Dear colleague,

Your question is how the chemical potential extracted from a compound's liquidus responds when one feature of the melting data changes. I take a model metal silicide M₂Si that melts congruently, and five changes, each made alone. For each one I first reason out the sign and then compute the size.

## The result to be perturbed

Let $x$ be the mole fraction of silicon in the liquid, $x_c = 1/3$ that of the compound, and $y = x - x_c$. The pressure is fixed, the compound has a fixed composition, and molar quantities refer to one mole of atoms. The liquidus is $T(x)$, its peak is $T_c = T(x_c)$, and $\theta(x) = T_c - T(x)$ is the depth below the peak.

Define the free energy of melting the compound into a large amount of liquid of composition $x$:

$$L(x,T) = (1-x_c)\,\mu_M(x,T) + x_c\,\mu_{Si}(x,T) - g_c(T).$$

It vanishes on the liquidus. Its temperature derivative is $-[(1-x_c)\bar s_M + x_c \bar s_{Si} - s_c]$, where $\bar s_M$ and $\bar s_{Si}$ are the partial molar entropies in the liquid. The central premise is that this bracket keeps the value $\Delta S$, the entropy of fusion at $T_c$, over the compositions and temperatures used. Going from $T(x)$ up to $T_c$ then gives

$$L(x,T_c) = -\Delta S\,\theta(x).$$

From here on, all potentials are taken at $T_c$, and a prime means $d/dx$. The Gibbs–Duhem relation $(1-x)\mu_M' + x\mu_{Si}' = 0$ turns $L'$ into $(y/x)\,\mu_M'$, so that

$$\mu_M' = -\Delta S\,\frac{x}{y}\,\theta'. \tag{1}$$

For a stable liquid with finite, continuous $\mu_M' < 0$, equation (1) makes $\theta'$ proportional to $y$ near the peak. The liquidus is therefore parabolic there, and $x\theta/y$ vanishes at $x_c$. Integration by parts gives the Hauffe–Wagner formula

$$\Delta\mu_M \equiv \mu_M(x)-\mu_M(x_c) = -\Delta S\left[\frac{x\,\theta(x)}{x-x_c} + x_c\int_{x_c}^{x}\frac{\theta(u)}{(u-x_c)^2}\,du\right]. \tag{2}$$

The integrand stays finite at $x_c$ because $\theta$ is quadratic there.

## The reference case

The model has an assumed peak $T_c$ = 1400 K, an assumed entropy of fusion $\Delta S$ = 12 J/(mol K), and an assumed parabola $\theta = a y^2$ with $a$ = 6000 K. Equation (2) becomes

$$\Delta\mu_M = -\Delta S\,a\,(x^2 - x_c^2). \tag{3}$$

At $x_1$ = 0.45, where $y_1 = x_1 - x_c$, the liquidus lies 81.7 K below the peak, and $\Delta\mu_M$ = −6580 J/mol. The sign is negative because adding silicon dilutes the metal.

## Change 1: a larger entropy of fusion

*Reasoning.* Let $\Delta S$ rise by 1.2 J/(mol K) while the liquidus stays put. Each kelvin of depth now stands for more free energy, so $\Delta\mu_M$ must become more negative, in proportion to $\Delta S$.

*Calculation.* The new value is −7240 J/mol, a shift of −658 J/mol. The magnitude grows by 10.0 percent, the same fraction as $\Delta S$.

## Change 2: a flatter top with the same end point

*Reasoning.* Keep the liquidus temperature at $x_1$, but reduce the parabola's coefficient at the peak by a fraction $s$ = 0.3:

$$\theta = a y^2\left[1 - s\left(1 - \frac{y}{y_1}\right)\right], \qquad 0 \le y \le y_1.$$

The first term of (2) depends on the end point and does not move. The integral sees a smaller depth at every composition in between, so $\Delta\mu_M$ must become less negative.

*Calculation.* The integral loses $a s y_1/2$. The shift is therefore

$$+\tfrac{1}{2}\,\Delta S\,a\,s\,x_c\,y_1,$$

which is 420 J/mol, and $\Delta\mu_M$ becomes −6160 J/mol. Two liquidus curves that agree at $x_1$ and at the peak can thus give different potentials.

## Change 3: the whole liquidus moves up

*Reasoning.* Raise every liquidus temperature, peak included, by 50 K and keep $\Delta S$. The depth $\theta$ is unchanged, and so is $\Delta\mu_M$, which now refers to the new peak temperature. The activity ratio follows from

$$\ln\frac{a_M(x_1)}{a_M(x_c)} = \frac{\Delta\mu_M}{RT_c}.$$

A larger denominator brings this negative logarithm closer to zero, so the activity ratio must rise.

*Calculation.* The logarithm goes from −0.565 to −0.546, and the activity ratio from 0.568 to 0.579.

## Change 4: the same distance on the metal side

*Reasoning.* Move the melt from $x_c + y_1$ to $x_c - y_1$ on the same parabola. The depth is the same, but the liquid is now richer in metal, so $\Delta\mu_M$ must be positive. Its magnitude must be smaller than on the silicon side, because the factor $x$ in (1) is smaller there while $|\theta'/y|$ is the same.

*Calculation.* At $x$ = 0.217, equation (3) gives $\Delta\mu_M$ = 4620 J/mol. The ratio of the two magnitudes is

$$\frac{2x_c - y_1}{2x_c + y_1},$$

which equals 0.702. A symmetric liquidus does not give a symmetric potential when the variable is $\mu_M$ and the compound is M₂Si.

Change 4, the step from the silicon side to the metal side, is plotted here as the magnitude of $\Delta\mu_M$ from equation (3) against the distance from the compound, with $\Delta S$ = 12 J/(mol K) and $a$ = 6000 K held fixed. The two curves leave the compound together and then separate, with the silicon side always the higher. The vertical line marks the distance $y_1$ used above.

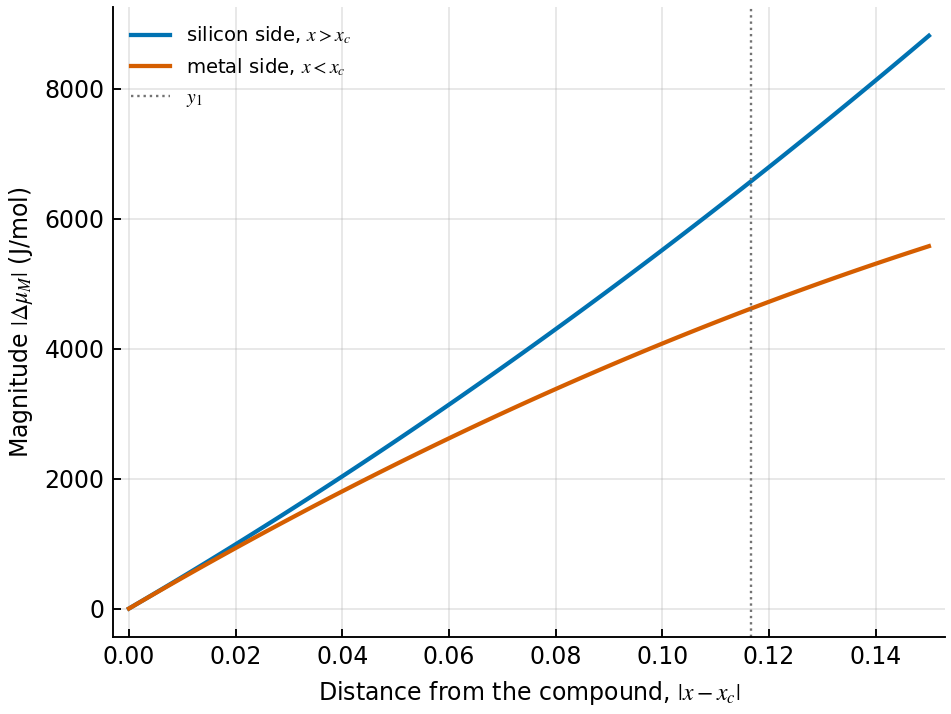

## Change 5: the peak alone is misread

*Reasoning.* Suppose the peak is read too high by $\delta$ = 2 K, while the other liquidus readings are right. Every depth then gains $\delta$, and $\theta$ no longer vanishes at $x_c$. The integrand in (2) acquires a term $\delta/(u-x_c)^2$, whose integral diverges at the lower limit. If the integral is started at $x_c + \varepsilon$ instead, the error is finite. It must be negative, and it must grow as $\varepsilon$ shrinks.

*Calculation.* The terms containing $\delta$ add up to

$$-\Delta S\,\delta\left[\frac{x_1}{y_1} + x_c\left(\frac{1}{\varepsilon} - \frac{1}{y_1}\right)\right] = -\Delta S\,\delta\left(1 + \frac{x_c}{\varepsilon}\right).$$

For $\varepsilon$ = 0.02 this is −424 J/mol. Halving $\varepsilon$ makes it −824 J/mol, so starting closer to the peak worsens the error.

The cure follows from the integration by parts. With a lower limit $x_c+\varepsilon$, the boundary term at that limit belongs in the formula:

$$\mu_M(x_1)-\mu_M(x_c+\varepsilon) = -\Delta S\left\{\left[\frac{x\,\theta}{x-x_c}\right]_{x_c+\varepsilon}^{x_1} + x_c\int_{x_c+\varepsilon}^{x_1}\frac{\theta(u)}{(u-x_c)^2}\,du\right\}.$$

A constant added to $\theta$ now cancels, as it must, because (1) contains the slope of the liquidus and not its height. The remaining stretch from $x_c$ to $x_c+\varepsilon$ contributes $-\Delta S\,a\,(2x_c\varepsilon+\varepsilon^2)$, or −989 J/mol in the reference case. Take $a$ for this stretch from the liquidus slope, $\theta' = 2ay$, and the misread peak drops out of the whole extraction.